\section*{Premises and conventions}

I take a finite crystal of $N$ cells with periodic boundary conditions at fixed volume. Its harmonic frequencies are positive, apart from the three uniform translations, which I remove by fixing the centre of mass. The label $1$ stands for $(\mathbf q_1,j_1)$ and $-1$ for $(-\mathbf q_1,j_1)$. Time reversal gives $\omega_{-1}=\omega_1$. I write
\begin{equation}
H=H_0+\lambda H_3+\lambda^2H_4+O(\lambda^3),\qquad
H_0=\sum_1\hbar\omega_1\left(a_1^\dagger a_1+\tfrac12\right),
\end{equation}
\begin{equation}
H_3=\sum_{123}V_3(1,2,3)A_1A_2A_3,\qquad
H_4=\sum_{1234}V_4(1,2,3,4)A_1A_2A_3A_4,
\end{equation}
with $A_1=a_1+a_{-1}^\dagger$. Every sum runs freely over all labels, so each set of distinct labels occurs in all its orders. The factors $1/3!$ and $1/4!$ of the Taylor expansion of the potential are contained in $V_3$ and $V_4$. The parameter $\lambda$ counts powers of displacement beyond the second and is set to one at the end.

The operators $A$ commute with each other, because they are linear in the displacements. I can therefore take $V_3$ and $V_4$ symmetric under permutation of their labels. Since $A_1^\dagger=A_{-1}$ and $H_3$ is Hermitian,
\begin{equation}
V_3(-1,-2,-3)=V_3(1,2,3)^*.
\end{equation}
Lattice translation symmetry makes $V_3(1,2,3)$ vanish unless $\mathbf q_1+\mathbf q_2+\mathbf q_3$ is a reciprocal lattice vector.

Averages $\langle\cdots\rangle$ are taken with $e^{-\beta H_0}/Z_0$, where $\beta=1/k_BT$ and $Z_0=\mathrm{Tr}\,e^{-\beta H_0}$. The occupation is $n_1=1/(e^{\beta\hbar\omega_1}-1)$. I want the coefficient of $\lambda^2$ in the formal expansion of $F=-k_BT\ln\mathrm{Tr}\,e^{-\beta H}$.

\section*{Expansion of the partition function}

Let $W=H-H_0$ and $W(\tau)=e^{\tau H_0}We^{-\tau H_0}$, where $\tau$ is an inverse energy. The operator $U(\beta)=e^{\beta H_0}e^{-\beta H}$ obeys
\begin{equation}
\frac{dU}{d\beta}=-W(\beta)U(\beta),\qquad U(0)=1.
\end{equation}
Integrating and iterating once, I get
\begin{equation}
U(\beta)=1-\int_0^\beta d\tau\,W(\tau)
+\int_0^\beta d\tau_1\int_0^{\tau_1}d\tau_2\,W(\tau_1)W(\tau_2)-\cdots
\end{equation}
Because $Z/Z_0=\langle U(\beta)\rangle$, I now need the averages. The average $\langle H_3\rangle$ is zero, since it contains an odd number of $A$'s. The average $\langle H_4(\tau)\rangle$ does not depend on $\tau$, by cyclicity of the trace. To order $\lambda^2$ the double integral contains only
\begin{equation}
C(\tau)=\langle H_3(\tau)H_3(0)\rangle,\qquad \tau=\tau_1-\tau_2 .
\end{equation}
Cyclicity also gives $C(\beta-\tau)=C(\tau)$. Hence
\begin{equation}
\int_0^\beta d\tau_1\int_0^{\tau_1}d\tau_2\,C(\tau_1-\tau_2)
=\int_0^\beta(\beta-\tau)C(\tau)\,d\tau
=\frac{\beta}{2}\int_0^\beta C(\tau)\,d\tau ,
\end{equation}
where the last step averages the integrand with its image under $\tau\to\beta-\tau$. Taking the logarithm,
\begin{equation}
F=F_0+\lambda^2\left[\langle H_4\rangle-\frac12\int_0^\beta C(\tau)\,d\tau\right]+O(\lambda^3),
\end{equation}
\begin{equation}
F_0=\sum_1\left[\tfrac12\hbar\omega_1+k_BT\ln\left(1-e^{-\beta\hbar\omega_1}\right)\right].
\end{equation}
So $H_4$ enters in first order and $H_3$ in second order, at the same power of $\lambda$.

\section*{The contraction and the quartic term}

Under $H_0$ the operators evolve as $a_1(\tau)=a_1e^{-\tau\hbar\omega_1}$ and $a_1^\dagger(\tau)=a_1^\dagger e^{\tau\hbar\omega_1}$. Therefore
\begin{equation}
\langle A_1(\tau)A_2(0)\rangle=\delta_{2,-1}\,g_1(\tau),\qquad
g_1(\tau)=(n_1+1)e^{-\tau\hbar\omega_1}+n_1e^{\tau\hbar\omega_1}.
\end{equation}
At equal times $g_1(0)=2n_1+1$.

$H_0$ is quadratic and the $A$'s are linear in $a$ and $a^\dagger$, so Wick's theorem applies. Four operators have three complete pairings. By the symmetry of $V_4$ the three contribute equally, and
\begin{equation}
F_4\equiv\langle H_4\rangle=3\sum_{12}V_4(1,-1,2,-2)(2n_1+1)(2n_2+1).
\end{equation}

\section*{The cubic term: two kinds of pairing}

$C(\tau)$ contains three operators at $\tau$ and three at $0$. Of the fifteen pairings, $3!=6$ join every operator at $\tau$ to one at $0$. The other $3\times3=9$ join one operator across and pair the remaining two within each group. With $V_3(1,2,3)V_3(-1,-2,-3)=|V_3(1,2,3)|^2$ this gives
\begin{equation}
C(\tau)=6\sum_{123}|V_3(1,2,3)|^2g_1g_2g_3+9\sum_1|T_1|^2g_1,
\end{equation}
\begin{equation}
T_1=\sum_2V_3(1,2,-2)(2n_2+1).
\end{equation}
The second part involves $\int_0^\beta g_1\,d\tau=2/(\hbar\omega_1)$, so its free energy is
\begin{equation}
F_T=-9\sum_1\frac{|T_1|^2}{\hbar\omega_1}.
\end{equation}
Translation symmetry restricts it to $\mathbf q_1=0$.

I now show that $F_T$ vanishes when every atom sits at an inversion centre. Let $P$ be the unitary inversion about one atom. It commutes with $H_0$ and $H_3$, and it maps each sublattice onto itself while reversing displacements. In a mode with $\mathbf q=0$ all atoms of a sublattice move alike, so $PA_{0j}P^{-1}=-A_{0j}$. Thus $\langle A_{-1}H_3\rangle=-\langle A_{-1}H_3\rangle=0$ for $\mathbf q_1=0$. Wick's theorem evaluates the same average as
\begin{equation}
\langle A_{-1}H_3\rangle=3(2n_1+1)T_1 ,
\end{equation}
and $2n_1+1>0$, so $T_1=0$.

Rock salt meets the condition. Put a cation at the origin and an anion at $\mathbf d=(a/2)(1,1,1)$, with $a$ the cubic lattice constant. Inversion about the cation sends $\mathbf d+\mathbf R$ to $\mathbf d-(2\mathbf d+\mathbf R)$, and $2\mathbf d=a(1,1,1)$ is a lattice vector. Each sublattice maps onto itself. The same argument holds with the ions exchanged.

\section*{The time integral}

What remains is
\begin{equation}
F_{33}=-3\sum_{123}|V_3(1,2,3)|^2\int_0^\beta g_1g_2g_3\,d\tau .
\end{equation}
The product has eight exponentials. I use $n_i=(n_i+1)e^{-\beta\hbar\omega_i}$. The term with three decaying factors integrates to
\begin{equation}
\frac{(n_1+1)(n_2+1)(n_3+1)\left[1-e^{-\beta\hbar(\omega_1+\omega_2+\omega_3)}\right]}{\hbar(\omega_1+\omega_2+\omega_3)}
=\frac{(n_1+1)(n_2+1)(n_3+1)-n_1n_2n_3}{\hbar(\omega_1+\omega_2+\omega_3)} .
\end{equation}
The term with three growing factors gives the same value, as the substitution $\tau\to\beta-\tau$ shows.

For two decaying factors and one growing factor, say the third, I get
\begin{equation}
\frac{D_{12,3}}{\hbar},\qquad
D_{12,3}=\frac{(n_1+1)(n_2+1)n_3-n_1n_2(n_3+1)}{\omega_1+\omega_2-\omega_3}.
\end{equation}
Its reversed partner again doubles it. With
\begin{equation}
S_{123}=\frac{(n_1+1)(n_2+1)(n_3+1)-n_1n_2n_3}{\omega_1+\omega_2+\omega_3}
\end{equation}
the eight terms add up to
\begin{equation}
\int_0^\beta g_1g_2g_3\,d\tau=\frac{2}{\hbar}K_{123},\qquad
K_{123}=S_{123}+D_{12,3}+D_{13,2}+D_{23,1}.
\end{equation}
Under the sum over all labels the three $D$'s contribute equally, because $|V_3|^2$ is symmetric.

\section*{Result}

For a crystal with every atom at an inversion centre, and with $\lambda=1$, the free energy through this order is $F_0+F_4+F_{33}$, where
\begin{equation}
F_4=3\sum_{12}V_4(1,-1,2,-2)(2n_1+1)(2n_2+1),
\end{equation}
\begin{equation}
\begin{split}
F_{33}=-\frac6\hbar\sum_{123}|V_3(1,2,3)|^2\Bigg\{&
\frac{(n_1+1)(n_2+1)(n_3+1)-n_1n_2n_3}{\omega_1+\omega_2+\omega_3}\\
&+3\,\frac{(n_1+1)(n_2+1)n_3-n_1n_2(n_3+1)}{\omega_1+\omega_2-\omega_3}\Bigg\}.
\end{split}
\end{equation}
Without the inversion condition I must add $F_T$.

The second fraction is regular at $\omega_1+\omega_2=\omega_3$. With $\Delta=\omega_1+\omega_2-\omega_3$,
\begin{equation}
D_{12,3}=(n_1+1)(n_2+1)n_3\,\frac{1-e^{-\beta\hbar\Delta}}{\Delta}
\;\longrightarrow\;\beta\hbar\,(n_1+1)(n_2+1)n_3\quad(\Delta\to0).
\end{equation}
No principal value is needed. The ratio $(1-e^{-\beta\hbar\Delta})/\Delta$ is positive for either sign of $\Delta$, so both fractions are positive and $F_{33}\le0$. The sign of $F_4$ is left open by the derivation, since it depends on $V_4$.

\section*{Check on one oscillator}

To control the counting factors I take one self-conjugate mode, $A=a+a^\dagger$, with energy $\epsilon=\hbar\omega$ and perturbation $\lambda v_3A^3+\lambda^2v_4A^4$. The nonzero elements of $A^3$ from level $m$ lead to $m\pm3$ and $m\pm1$. Rayleigh--Schr\"odinger theory gives the coefficient of $\lambda^2$ in the level energy,
\begin{equation}
\begin{split}
E_m^{(2)}={}&3v_4(2m^2+2m+1)\\
&-\frac{v_3^2}{\epsilon}\left\{\frac{(m+1)(m+2)(m+3)-m(m-1)(m-2)}{3}
+9\left[(m+1)^3-m^3\right]\right\}\\
={}&3v_4(2m^2+2m+1)-\frac{v_3^2}{\epsilon}\left(30m^2+30m+11\right).
\end{split}
\end{equation}
The coefficient of $\lambda^2$ in $F$ is the thermal mean of $E_m^{(2)}$. With $\langle m\rangle=n$ and $\langle m^2\rangle=2n^2+n$ this mean is
\begin{equation}
3v_4(2n+1)^2-\frac{v_3^2}{\epsilon}\left[60n(n+1)+11\right].
\end{equation}
The general formulas give $3v_4(2n+1)^2$ for $F_4$, $-(v_3^2/\epsilon)[24n(n+1)+2]$ for $F_{33}$ and $-9(v_3^2/\epsilon)(2n+1)^2$ for $F_T$. Their sum is the same expression. $F_T$ is needed here because $A^3$ breaks the inversion symmetry of the single oscillator.

\section*{High temperature}

Let $h_i=\beta\hbar\omega_i/2$. Then $2n_i+1=\coth h_i$, and $g_i(\tau)=\cosh(h_iu)/\sinh h_i$ with $u=1-2\tau/\beta$. The integrand is even in $u$, so
\begin{equation}
F_{33}=-3\beta\sum_{123}|V_3|^2\int_0^1du\prod_{i=1}^3\frac{\cosh(h_iu)}{\sinh h_i}.
\end{equation}
For small $h_i$ the denominators give $(h_1h_2h_3)^{-1}(1-\sum_ih_i^2/6)$ and the integrated numerators give $1+\sum_ih_i^2/6$, each up to fourth order. The second-order corrections cancel:
\begin{equation}
F_{33}=-24(k_BT)^2\sum_{123}\frac{|V_3|^2}{\hbar^3\omega_1\omega_2\omega_3}\left[1+O(h^4)\right].
\end{equation}
The quartic term keeps its second-order correction, since $\coth h=(1/h)(1+h^2/3+\cdots)$:
\begin{equation}
F_4=12(k_BT)^2\sum_{12}\frac{V_4(1,-1,2,-2)}{\hbar^2\omega_1\omega_2}
\left[1+\frac{h_1^2+h_2^2}{3}+O(h^4)\right].
\end{equation}
Each displacement carries a factor $\sqrt\hbar$, so $|V_3|^2\propto\hbar^3$ and $V_4\propto\hbar^2$. The leading terms are therefore free of $\hbar$ and form the classical limit.

\section*{Illustration: NaCl near its Debye temperature}

First I locate the Debye temperature. The compiled data are $a=$ 5.64~\AA{} (Wikipedia) and $C_{11}=$ 49.5, $C_{12}=$ 13.11, $C_{44}=$ 12.66~GPa (X. Wang et al.\ 2016), all at 300~K. The masses are 22.990 and 35.453~amu, with four formula units in the cubic cell. I model the crystal as an isotropic medium with the Voigt moduli
\begin{equation}
B=\frac{C_{11}+2C_{12}}3,\qquad G=\frac{C_{11}-C_{12}+3C_{44}}5 .
\end{equation}
With density $\rho$, the speeds are $v_l=\sqrt{(B+4G/3)/\rho}$ and $v_t=\sqrt{G/\rho}$. Counting three modes for each of the eight ions in the cell gives
\begin{equation}
\Theta=\frac{\hbar v_D}{k_B}\,\frac{(48\pi^2)^{1/3}}{a},\qquad
\frac3{v_D^3}=\frac2{v_t^3}+\frac1{v_l^3}.
\end{equation}
The result is $\Theta=$ 307~K. I set $T=$ 300~K, which differs from this $\Theta$ by less than one twentieth.

Next I evaluate both terms for a small set of modes. Three zone-centre optical modes would not do, because the product of three odd coordinates is odd under $P$ and their $V_3$ vanishes. I take nonzero wavevectors with $\mathbf q_1+\mathbf q_2+\mathbf q_3=0$, none of which is half a reciprocal lattice vector. The compiled frequencies are 172.453~cm$^{-1}$ (TO) and 264.516~cm$^{-1}$ (LO), both from arXiv:2311.05107. I assume dispersionless optical branches at these values, and an acoustic mode at their difference, so that $\omega_{TO}+\omega_A=\omega_{LO}$. The three quanta are 21.4, 11.4 and 32.8~meV for TO, acoustic and LO.

The couplings are assumed model parameters: $|V_3|=$ 0.1~meV for this triad and its reverse, and $V_4=v_4=$ 0.0002~meV whenever the four labels form two opposite pairs drawn from the six modes. All other elements are set to zero. The quartic form is then positive and of higher degree than the cubic one, so the model Hamiltonian is bounded below.

The free sum over labels meets the triad in six orders and its reverse in six more. Each mode pair $\pm\mathbf q_i$ contributes $2(2n_i+1)$ to each factor of the quartic double sum. Hence
\begin{equation}
F_{33}=-\frac{6\times12}{\hbar}|V_3|^2K_{123},\qquad
F_4=12\,v_4\left[\sum_{i=1}^3(2n_i+1)\right]^2 .
\end{equation}
In $K_{123}$ the resonant fraction takes its limit $\beta\hbar(n_{TO}+1)(n_A+1)n_{LO}$, which supplies 22.5 percent of $K_{123}$. The numbers are
\begin{center}
\begin{tabular}{lrr}
term & value (meV) & ratio to classical limit\\
$F_{33}$ & −0.241 & 1.0021\\
$F_4$ & 0.192 & 1.0999
\end{tabular}
\end{center}
The cubic ratio lies closer to one than the quartic ratio, in line with the cancelled second-order correction. For these six model modes the cubic term outweighs the quartic one, and the anharmonic free energy at 300~K is $F_4+F_{33}=$ −0.0492~meV.

The plot below shows the two ratios to the classical limit as functions of temperature, with the three quanta held at 21.4, 11.4 and 32.8~meV and the couplings also fixed. On cooling, the quartic ratio rises clearly above one while the cubic ratio still stays close to it, as the cancelled second-order correction leads one to expect.

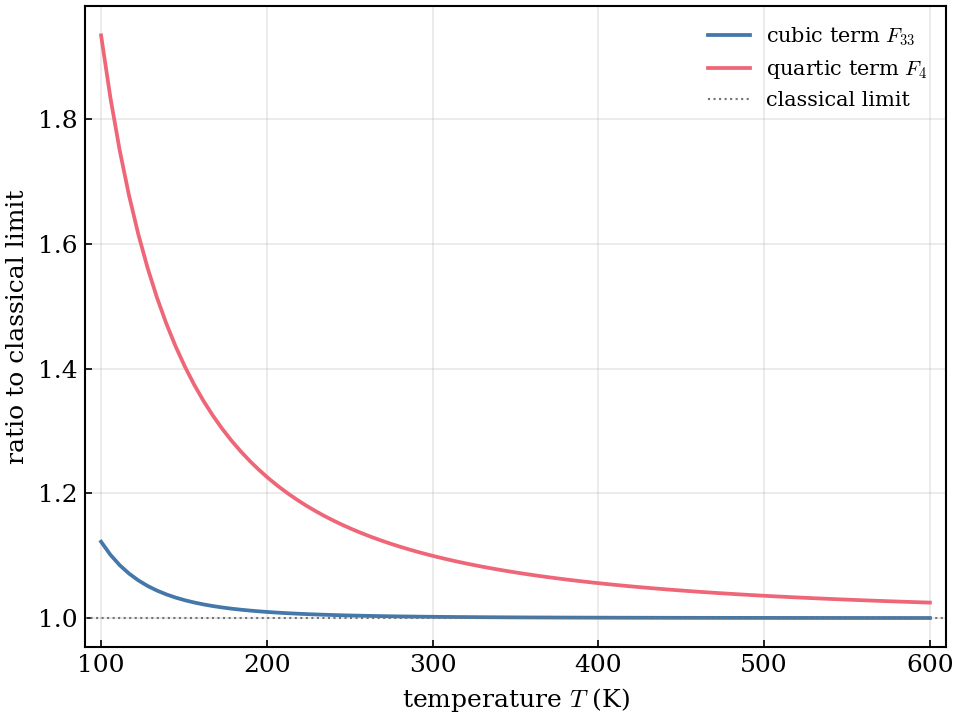

